\section*{The shadow wavefunction as one projection step}

\subsection*{Problem}

A system of $N$ spinless particles of equal mass $m$ in $d$ dimensions has the Hamiltonian
\begin{equation}
H=T+V(R),\qquad T=-\frac{\hbar^2}{2m}\nabla_R^2 ,
\end{equation}
where $R=(\mathbf r_1,\dots,\mathbf r_N)$ collects the $n=Nd$ coordinates. Each particle is given an auxiliary position $\mathbf s_i$, its shadow, and $S=(\mathbf s_1,\dots,\mathbf s_N)$. With a constant $C>0$ and $|R-S|^2=\sum_i(\mathbf r_i-\mathbf s_i)^2$, the shadow wavefunction is
\begin{equation}\label{swf}
\Psi(R)=\phi_r(R)\int e^{-C|R-S|^2}\,\phi_s(S)\,dS .
\end{equation}

(a) Find the factors for which $\Psi$ is one Trotter step of $e^{-\tau H}$. (b) Give conditions for translational invariance and Bose symmetry. (c) Write the energy as an average over a positive probability density. (d) Evaluate $\Psi$ and its energy for a harmonic chain with Gaussian factors. (e) Test the estimator of (c) on the chain. (f) Compare the Trotter step with the full projection. (g) Apply the results to a chain of 16 particles.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The potential $V$ is real, smooth and bounded below. Particles and shadows range over all space.
\item The factors $\phi_r$ and $\phi_s$ are smooth and positive, and $\phi_s$ is bounded. The integral in \eqref{swf} then converges and may be differentiated with respect to $R$ under the integral sign.
\item The norm of $\Psi$ and the averages written below converge absolutely. When $V$ and $\Psi$ are translationally invariant, integrals over $R$ are taken at fixed centre of mass, and the spectrum of $H$ is that at zero total momentum. The lowest energy is $E_0$.
\item The parameter $\tau>0$ has the dimension of an inverse energy, so the imaginary time is $\hbar\tau$. Wavefunctions that differ by a constant factor describe the same state.
\end{enumerate}

\subsection*{(a) One Trotter step}

Let $\Phi$ be a smooth, positive, bounded starting function. Suppose that $H$ has a discrete spectrum with eigenfunctions $\psi_\nu$, a nondegenerate ground state, and that $\Phi=\sum_\nu c_\nu\psi_\nu$ with $c_0\ne0$. Then
\begin{equation}
e^{-\tau H}\Phi=e^{-\tau E_0}\Big[c_0\psi_0+\sum_{\nu>0}c_\nu e^{-\tau(E_\nu-E_0)}\psi_\nu\Big].
\end{equation}
Each excited component shrinks relative to the ground state as $\tau$ grows. In this sense $e^{-\tau H}$ is a projection.

The symmetric Trotter step replaces $e^{-\tau H}$ by
\begin{equation}\label{trot}
P_\tau=e^{-\tau V/2}\,e^{-\tau T}\,e^{-\tau V/2}.
\end{equation}
Expand the three exponentials, keeping the order of the operators. The term $V^2$ receives the coefficient $\frac18+\frac14+\frac18=\frac12$, and the terms $T^2$, $TV$ and $VT$ each receive $\frac12$. Hence
\begin{equation}\label{order}
P_\tau=1-\tau(T+V)+\frac{\tau^2}{2}\left(T^2+TV+VT+V^2\right)+O(\tau^3).
\end{equation}
The second bracket is $H^2$. As power series in $\tau$, acting on functions for which these products are defined, $P_\tau$ and $e^{-\tau H}$ therefore agree through second order.

The outer factors of \eqref{trot} are multiplications. The middle factor is a product of commuting operators, one for each Cartesian coordinate. For one coordinate, the plane wave $e^{i\kappa r}$ has kinetic energy $\hbar^2\kappa^2/2m$, so the kernel is the Fourier transform of a Gaussian:
\begin{equation}
\int_{-\infty}^{\infty}\frac{d\kappa}{2\pi}\,e^{i\kappa(r-s)-\tau\hbar^2\kappa^2/2m}
=\sqrt{\frac{m}{2\pi\hbar^2\tau}}\;\exp\Big[-\frac{m(r-s)^2}{2\hbar^2\tau}\Big].
\end{equation}
Multiplying the $n$ kernels gives
\begin{equation}\label{C}
\langle R|e^{-\tau T}|S\rangle=\Big(\frac{C}{\pi}\Big)^{n/2}e^{-C|R-S|^2},
\qquad C=\frac{m}{2\hbar^2\tau}.
\end{equation}
Now apply the three factors of \eqref{trot} to $\Phi$ from right to left:
\begin{equation}
(P_\tau\Phi)(R)=\Big(\frac{C}{\pi}\Big)^{n/2}e^{-\tau V(R)/2}\int e^{-C|R-S|^2}\,e^{-\tau V(S)/2}\,\Phi(S)\,dS .
\end{equation}
Apart from the constant in front, this is \eqref{swf} with
\begin{equation}\label{ident}
\boxed{\;C=\frac{m}{2\hbar^2\tau},\qquad \phi_r=e^{-\tau V/2},\qquad \phi_s=e^{-\tau V/2}\,\Phi\;}
\end{equation}
The shadows are the coordinates before the step, and the particles are the coordinates after it. Since $V$ is bounded below and $\Phi$ is bounded, this $\phi_s$ satisfies premise 2.

The identification can also be read backwards. Given any $C$, $\phi_r$ and $\phi_s$, define
\begin{equation}
\tau=\frac{m}{2\hbar^2C},\qquad U=-\frac{2}{\tau}\ln\phi_r,\qquad \Phi=\frac{\phi_s}{\phi_r}.
\end{equation}
Then \eqref{swf} is the product \eqref{trot}, with $U$ in place of $V$, applied to $\Phi$. A shadow function with freely chosen factors is thus one Trotter step for the auxiliary Hamiltonian $T+U$. It is a step for $H$ itself when $U$ and $V$ differ by a constant.

\subsection*{(b) Symmetries}

Let $g$ act on a configuration either by adding the same vector to all $N$ positions or by permuting their labels. In both cases $g$ preserves distances and has a Jacobian of modulus one:
\begin{equation}
|gR-gS|^2=|R-S|^2,\qquad d(gS)=dS .
\end{equation}
Assume that both factors are invariant, $\phi_r(gR)=\phi_r(R)$ and $\phi_s(gS)=\phi_s(S)$. In the integral for $\Psi(gR)$ substitute $S=gS'$. The domain is all space and is mapped onto itself, so
\begin{equation}
\Psi(gR)=\phi_r(gR)\int e^{-C|gR-gS'|^2}\phi_s(gS')\,dS'=\Psi(R).
\end{equation}

With $g$ a translation, this shows that $\Psi$ is translationally invariant when $\phi_r$ and $\phi_s$ are. Differentiating with respect to the translation vector gives $\sum_i\nabla_i\Psi=0$, so the total momentum is zero.

With $g$ a permutation, it shows that $\Psi$ is Bose symmetric when $\phi_r$ and $\phi_s$ are. The Gaussian ties particle $i$ to shadow $i$, but a permutation of the particles is undone by renaming the integration variables. No sum over the $N!$ permutations is needed.

Products of one function of the pair distance over all pairs have both symmetries. For the choice \eqref{ident} it is sufficient that $V$ and $\Phi$ have the symmetry in question.

\subsection*{(c) Sampling with two shadow sets}

Define
\begin{equation}
F(R,S)=\phi_r(R)\,e^{-C|R-S|^2},\qquad \Psi(R)=\int F(R,S)\,\phi_s(S)\,dS .
\end{equation}
The function $\Psi$ is real and positive, and the variational principle gives
\begin{equation}\label{var}
E=\frac{\int\Psi\,H\Psi\,dR}{\int\Psi^2\,dR}\ge E_0 .
\end{equation}
Both integrands contain $\Psi$ twice. A product of two integrals is a double integral with independent variables, so each factor $\Psi$ brings its own shadow set, $S$ or $S'$. Introduce
\begin{equation}\label{p}
p(R,S,S')=\frac{1}{Z}\,F(R,S)\,\phi_s(S)\,F(R,S')\,\phi_s(S'),\qquad Z=\int\Psi^2\,dR .
\end{equation}
This density is positive. Integration over both shadow sets gives $\Psi^2/Z$, so $p$ is normalised, and the average over $p$ of any function of $R$ is its quantum expectation value.

The Hamiltonian acts on $R$ and not on $S$. By premise 2 it may be taken under the integral sign:
\begin{equation}
H\Psi=\int E_L(R,S)\,F(R,S)\,\phi_s(S)\,dS,\qquad E_L=\frac{HF}{F}.
\end{equation}
To evaluate $E_L$, use $\nabla^2F/F=\nabla^2\ln F+|\nabla\ln F|^2$ with
\begin{equation}
\nabla_R\ln F=\nabla\ln\phi_r-2C(R-S),\qquad \nabla_R^2\ln F=\nabla^2\ln\phi_r-2nC .
\end{equation}
The local energy is then
\begin{equation}\label{EL}
E_L(R,S)=V(R)-\frac{\hbar^2}{2m}\Big[\nabla^2\ln\phi_r-2nC+\big|\nabla\ln\phi_r-2C(R-S)\big|^2\Big].
\end{equation}
Insert the integrals for $H\Psi$ and for $\Psi$ into \eqref{var}. The result is the average of $E_L(R,S)$ over $p$. Because $p$ is unchanged when $S$ and $S'$ are exchanged, $E_L(R,S')$ has the same average, and
\begin{equation}\label{est}
\boxed{\;E=\langle\bar E_L\rangle_p,\qquad \bar E_L=\tfrac12\big[E_L(R,S)+E_L(R,S')\big]\;}
\end{equation}

The Metropolis algorithm samples $X=(R,S,S')$. A move $X\to X'$ is drawn from a symmetric proposal and accepted with probability $\min[1,p(X')/p(X)]$. The product of $p(X)$ and this probability is $\min[p(X),p(X')]$, which is symmetric in the two points, so detailed balance holds. For an ergodic walk, the running mean of $\bar E_L$ converges to $E$. The constant $Z$ cancels from the ratio, and the shadow integral does not have to be evaluated at any step.

\subsection*{(d) The harmonic chain}

Take $N\ge3$ particles on a ring in one dimension, with positions $r_j=j\ell+u_j$, spacing $\ell$ and periodic displacements $u_{j+N}=u_j$. Neighbours are joined by springs of constant $K$:
\begin{equation}
V=\frac K2\sum_{j=1}^N(u_{j+1}-u_j)^2=\frac K2\,u^{\mathsf T}Lu,\qquad (Lu)_j=2u_j-u_{j+1}-u_{j-1}.
\end{equation}
The bonds label the particles, which are therefore treated as distinguishable. The symmetry of part (b) that is used here is translation.

Acting on the wave $e^{2\pi ijk/N}$, the matrix $L$ gives the eigenvalue $2-2\cos(2\pi k/N)=w_k^2$, where
\begin{equation}\label{modes}
w_k=2\sin\frac{\pi k}{N},\qquad \omega_k=\Omega w_k,\qquad \Omega=\sqrt{K/m},\qquad k=0,\dots,N-1 .
\end{equation}
Since $L$ is real and symmetric, it has a real orthonormal eigenbasis. Let $q_k$ be the components of $u$ in that basis. An orthogonal transformation preserves the Laplacian, so
\begin{equation}
H=\sum_k H_k,\qquad H_k=-\frac{\hbar^2}{2m}\frac{\partial^2}{\partial q_k^2}+\frac12m\omega_k^2q_k^2 .
\end{equation}
Write the shadows as $s_j=j\ell+v_j$, and let $\sigma_k$ be the components of $v$ in the same basis. Orthogonality also preserves lengths and volumes:
\begin{equation}
|R-S|^2=\sum_k(q_k-\sigma_k)^2,\qquad dS=\prod_kd\sigma_k .
\end{equation}
Each mode is thus coupled to its own shadow mode, with the same constant $C$ for all $k$.

Choose Gaussian factors that are diagonal in the modes,
\begin{equation}
\phi_r=\exp\Big(-\sum_ka_kq_k^2\Big),\qquad \phi_s=\exp\Big(-\sum_kb_k\sigma_k^2\Big),
\end{equation}
with $a_k\ge0$ and $b_k>0$ for $k\ge1$. A translation changes $q_0$ and $\sigma_0$ and leaves the other modes fixed, so invariance of the factors requires $a_0=b_0=0$.

The shadow integral is now a product of one-dimensional integrals. Drop the index $k$ and complete the square:
\begin{equation}\label{square}
C(q-\sigma)^2+b\sigma^2=(C+b)\,\eta^2+\frac{Cb}{C+b}\,q^2,\qquad \eta=\sigma-\frac{Cq}{C+b}.
\end{equation}
On both sides the coefficient of $\sigma^2$ is $C+b$ and that of $q\sigma$ is $-2C$. The coefficient of $q^2$ on the right is $(C^2+Cb)/(C+b)=C$, as on the left. Integration over $\eta$ gives
\begin{equation}\label{gauss}
\int_{-\infty}^{\infty}e^{-C(q-\sigma)^2-b\sigma^2}d\sigma=\sqrt{\frac{\pi}{C+b}}\;\exp\Big(-\frac{Cb}{C+b}\,q^2\Big).
\end{equation}
Multiplying over the modes and including $\phi_r$ yields the closed form
\begin{equation}\label{closed}
\boxed{\;\Psi\propto\exp\Big(-\sum_kA_kq_k^2\Big),\qquad A_k=a_k+\frac{Cb_k}{C+b_k}\;}
\end{equation}
For the translation mode $A_0=0$. Hence $\Psi$ is independent of $q_0$, in agreement with part (b), and this mode contributes no energy.

For a mode with $k\ge1$, define $G=m\omega/2\hbar$, so that $\frac12m\omega^2=2\hbar^2G^2/m$. Two differentiations give
\begin{equation}\label{Hg}
\frac{H_k\,e^{-Aq^2}}{e^{-Aq^2}}=\frac{\hbar^2}{m}\Big[A+2(G^2-A^2)\,q^2\Big].
\end{equation}
At $A=G$ the right side is the constant $\hbar\omega/2$, and the nodeless function $e^{-Gq^2}$ is the ground state of the mode. For general $A$, the density $e^{-2Aq^2}$ has $\langle q^2\rangle=A^{-1}/4$. With the ratio $x=A/G$, the mode energy is
\begin{equation}\label{Emode}
\mathcal E=\frac{\hbar^2A}{2m}+\frac{m\omega^2}{8A}
=\frac{\hbar\omega}{4}\Big(x+\frac1x\Big)
=\frac{\hbar\omega}{2}+\frac{\hbar\omega}{4}\,\frac{(x-1)^2}{x}.
\end{equation}
The total energy is $E=\sum_{k\ge1}\mathcal E_k$. The last form displays the bound \eqref{var} mode by mode, with equality at $x=1$. The geometric sum $\sum_{k=0}^{N-1}e^{i\pi k/N}=1+i\cot\frac{\pi}{2N}$ has the imaginary part $\frac12\sum_kw_k$, so
\begin{equation}\label{E0}
E_0=\frac{\hbar\Omega}{2}\sum_{k=1}^{N-1}w_k=\hbar\Omega\cot\frac{\pi}{2N}.
\end{equation}

\subsection*{(e) The estimator on the chain}

The density \eqref{p} factorises over the modes. By \eqref{square}, the factor for one mode with $k\ge1$ is
\begin{equation}
p\propto\exp\big[-2Aq^2-(C+b)\eta^2-(C+b)\eta'^2\big],
\end{equation}
where $\eta'$ is formed from the second shadow as $\eta$ is from the first. The change of variables has unit Jacobian. Thus $q$, $\eta$ and $\eta'$ are independent Gaussian variables of zero mean, with
\begin{equation}
\langle q^2\rangle=\frac{A^{-1}}{4},\qquad \langle\eta^2\rangle=\langle\eta'^2\rangle=\frac{1}{2(C+b)}.
\end{equation}
The contribution of the mode to \eqref{EL} is
\begin{equation}
E_L=\frac{\hbar^2}{m}\Big\{a+C-2\big[aq+C(q-\sigma)\big]^2\Big\}+\frac12m\omega^2q^2 .
\end{equation}
Define $D=C^2/(C+b)$. Then $a+C=A+D$ and $aq+C(q-\sigma)=Aq-C\eta$, and expansion of the square gives
\begin{equation}\label{ELm}
E_L=\frac{\hbar^2}{m}\Big[A+2(G^2-A^2)q^2+4q\eta\,AC+\big(D-2C^2\eta^2\big)\Big].
\end{equation}
The first two terms reproduce \eqref{Hg}. The third has zero mean because $q$ and $\eta$ are independent, and the last has zero mean because $2C^2\langle\eta^2\rangle=D$. The average over two shadow sets is therefore the energy \eqref{Emode}. For the translation mode $A=G=0$ and $D=C$, so the last term remains and again averages to zero.

Suppose instead that a single shadow set were sampled with the weight $F^2\phi_s^2$. For one mode this weight is $\exp[-2Aq^2-2(C+b)\eta^2]$, which halves $\langle\eta^2\rangle$. The last term of \eqref{ELm} then has the mean $D/2$, and
\begin{equation}\label{bias}
\langle E_L\rangle_{\text{one set}}=\mathcal E+\frac{\hbar^2D}{2m}.
\end{equation}
Since $D>0$, the same estimator with one shadow set overestimates the energy of every mode, the translation mode included.

The variance for $k\ge1$ also follows from \eqref{ELm}. Its three fluctuating terms are uncorrelated, and a Gaussian variable $\xi$ of zero mean has $\operatorname{Var}(\xi^2)=2\langle\xi^2\rangle^2$. In units of $2(\hbar^2/m)^2$, their variances are $\frac14(G^2-A^2)^2/A^2$, $AD$ and $D^2$. In $\bar E_L$ the last two terms are each averaged with an uncorrelated copy containing $\eta'$, which halves their variances. Therefore
\begin{equation}
\operatorname{Var}\bar E_L=\Big(\frac{\hbar^2}{m}\Big)^2\Big[\frac12\Big(\frac{G^2-A^2}{A}\Big)^2+D(A+D)\Big].
\end{equation}
At $A=G$ the first term vanishes and the second stays positive. The estimator \eqref{est} fluctuates even when $\Psi$ is the ground state, because it depends on the shadows.

\subsection*{(f) Trotter step and full projection}

Start one mode from $\Phi=e^{-yG\sigma^2}$ with $y>0$, and set $\epsilon=\hbar\omega\tau$. The identification \eqref{ident} gives $a=\tau m\omega^2/4$ and $b=a+yG$. In units of $G$,
\begin{equation}
\frac aG=\frac\epsilon2,\qquad \frac bG=y+\frac\epsilon2,\qquad \frac CG=\frac1\epsilon .
\end{equation}
By \eqref{closed}, one step turns the ratio $y$ into
\begin{equation}\label{map}
x=\frac\epsilon2+\frac{y+\epsilon/2}{1+\epsilon\,(y+\epsilon/2)}.
\end{equation}

The full projection $\psi=e^{-\tau H_k}\Phi$ solves $-\partial_\tau\psi=H_k\psi$. Insert $\psi=f(\tau)\,e^{-zGq^2}$ and use \eqref{Hg}. The terms independent of $q$ fix the amplitude $f$. The terms in $q^2$ give $G\,dz/d\tau=(2\hbar^2G^2/m)(1-z^2)$, and $2\hbar^2G/m=\hbar\omega$. With $z=y$ at $\tau=0$, the equation and its solution are
\begin{equation}\label{full}
\frac{dz}{d\epsilon}=1-z^2,\qquad z=\frac{y+\tanh\epsilon}{1+y\tanh\epsilon}.
\end{equation}
Indeed, both sides of the differential equation equal $(1-y^2)(1-\tanh^2\epsilon)/(1+y\tanh\epsilon)^2$. Moreover
\begin{equation}\label{contract}
z-1=(y-1)\,\frac{1-\tanh\epsilon}{1+y\tanh\epsilon},
\end{equation}
so the full projection brings every ratio $y\ne1$ closer to one.

Expand \eqref{map} as a geometric series, and obtain the Taylor coefficients of $z$ by differentiating its differential equation:
\begin{align}
x&=y+\epsilon(1-y^2)-\epsilon^2y(1-y^2)+\epsilon^3\big(-\tfrac14+\tfrac32y^2-y^4\big)+O(\epsilon^4),\\
z&=y+\epsilon(1-y^2)-\epsilon^2y(1-y^2)+\epsilon^3\big(-\tfrac13+\tfrac43y^2-y^4\big)+O(\epsilon^4).
\end{align}
Their difference is
\begin{equation}
x-z=\frac{1+2y^2}{12}\,\epsilon^3+O(\epsilon^4),
\end{equation}
which confirms the order found in \eqref{order}. The chain rule applied to \eqref{Emode} gives the initial slope of the energy,
\begin{equation}
\frac{d\mathcal E}{d\epsilon}\Big|_{\epsilon=0}=\frac{\hbar\omega}{4}\Big(1-\frac1{y^2}\Big)(1-y^2)=-\frac{\hbar\omega}{4}\,\frac{(1-y^2)^2}{y^2}.
\end{equation}
A sufficiently short step thus lowers the energy of each mode that does not start in its ground state.

\subsection*{(g) Numerical illustration}

Take a model chain with $N=16$, an assumed mass $m=28$ amu and an assumed spring constant $K=50$ N/m. Its energy scale is $\hbar\Omega=21.6$ meV. With $\Lambda=m\Omega/2\hbar$, choose the nearest-neighbour starting function
\begin{equation}
\Phi=\exp\Big[-\gamma\Lambda\sum_j(v_{j+1}-v_j)^2\Big]=\exp\Big[-\gamma\Lambda\sum_kw_k^2\sigma_k^2\Big],\qquad\gamma>0 .
\end{equation}
Since $G_k=\Lambda w_k$, its ratios are $y_k=\gamma w_k$. Using $N^{-1}\sum_kw_k^2=N^{-1}\operatorname{tr}L=2$ in \eqref{Emode} gives
\begin{equation}
E_\Phi=\frac{\hbar\Omega}{4}\Big(2\gamma N+\frac{N-1}{\gamma}\Big).
\end{equation}
The minimum lies at $\gamma=\sqrt{(1-1/N)/2}=0.685$, where $E_\Phi=\hbar\Omega\sqrt{N(N-1)/2}$. This value of $\gamma$ is kept from here on.

Apply one step, and write $t=\hbar\Omega\tau$ and $\beta=\gamma+t/2$. Then $\epsilon_k=tw_k$, $C=\Lambda/t$ and $b_k=\beta\Lambda w_k^2$. Equations \eqref{map} and \eqref{Emode} become
\begin{equation}\label{Et}
x_k=w_k\Big(\frac t2+\frac{\beta}{1+t\beta w_k^2}\Big),\qquad
E(t)=\frac{\hbar\Omega}{4}\sum_{k=1}^{N-1}w_k\Big(x_k+\frac1{x_k}\Big).
\end{equation}
Numerical minimisation of $E(t)$ gives $t=0.594$. This corresponds to $\tau=27.5$ eV$^{-1}$ and, by \eqref{C}, to $C=122$ \AA$^{-2}$. The table lists the ratios before the step, after it, and after the full projection \eqref{full} with the same $\tau$. The ground state has the ratio one in each mode.

\begin{center}
\begin{tabular}{ccccc}
$k$ & $w_k$ & $y_k$ (start) & $x_k$ (shadow) & $z_k$ (full)\\ \hline
1 & 0.390 & 0.267 & 0.468 & 0.466\\
2 & 0.765 & 0.524 & 0.787 & 0.776\\
4 & 1.414 & 0.968 & 1.061 & 0.994\\
8 & 2.000 & 1.369 & 1.183 & 1.029
\end{tabular}
\end{center}

The step moves the modes $k=1$, 2 and 8 towards one. It carries the mode $k=4$ past one and leaves it farther away than it started. By \eqref{contract} the full projection does not do this, so the overshoot is due to the splitting \eqref{trot}. Summing \eqref{Emode} over the modes, with \eqref{E0} as the reference, gives the following energies.

\begin{center}
\begin{tabular}{lcc}
State & Energy (meV) & Excess over $E_0$ (\%)\\ \hline
Starting function & 236.4 & 7.89\\
Shadow function & 223.8 & 2.10\\
Full projection, same $\tau$ & 222.4 & 1.47\\
Ground state & 219.2 & 0
\end{tabular}
\end{center}

The shadow energy is the mean of \eqref{est} with two shadow sets. With one set, \eqref{bias} would add
\begin{equation}
\sum_{k=0}^{N-1}\frac{\hbar^2D_k}{2m}=\frac{\hbar\Omega}{4t}\sum_{k=0}^{N-1}\frac{1}{1+t\beta w_k^2}=79.7\ \text{meV},
\end{equation}
which is larger than the energy gained by the step, $E_\Phi-E(t)=12.7$ meV.

That gain is 73\,\% of the excess energy of the starting function. Equation \eqref{Et} implies $x_k<(\gamma+t)w_k$, which keeps the ratio below one for the two longest waves, $k=1$ and $k=N-1$. By \eqref{Emode}, these two modes carry 55\,\% of the excess that remains after the step.

The step length $t$ is varied in the figure, which shows the excess energy over $E_0$ of the shadow function and of the full projection at fixed $N=16$ and $\gamma=0.685$. Both curves leave the starting value of 7.89\,\% and stay close together for short steps. The full projection keeps lowering the energy, whereas the shadow energy passes through a minimum of 2.10\,\% at $t=0.594$ and then rises as the error of the splitting \eqref{trot} grows.

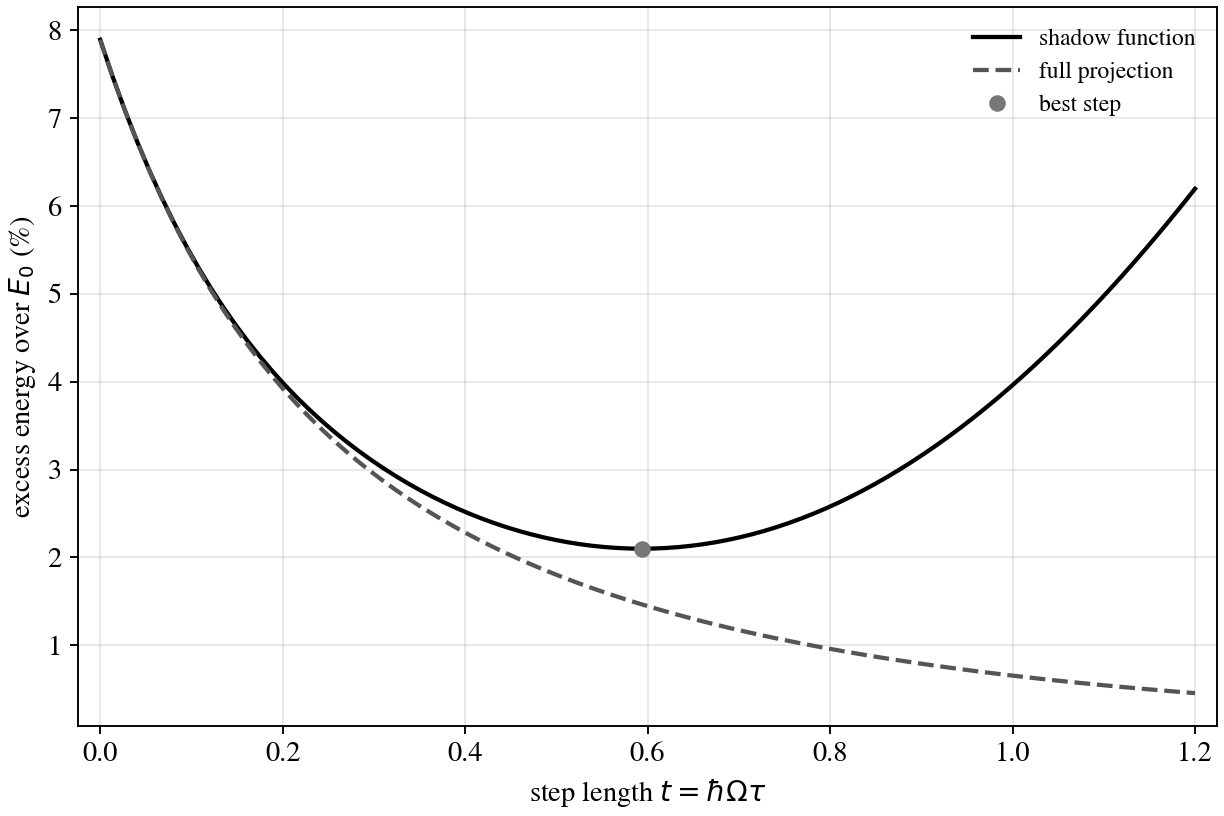

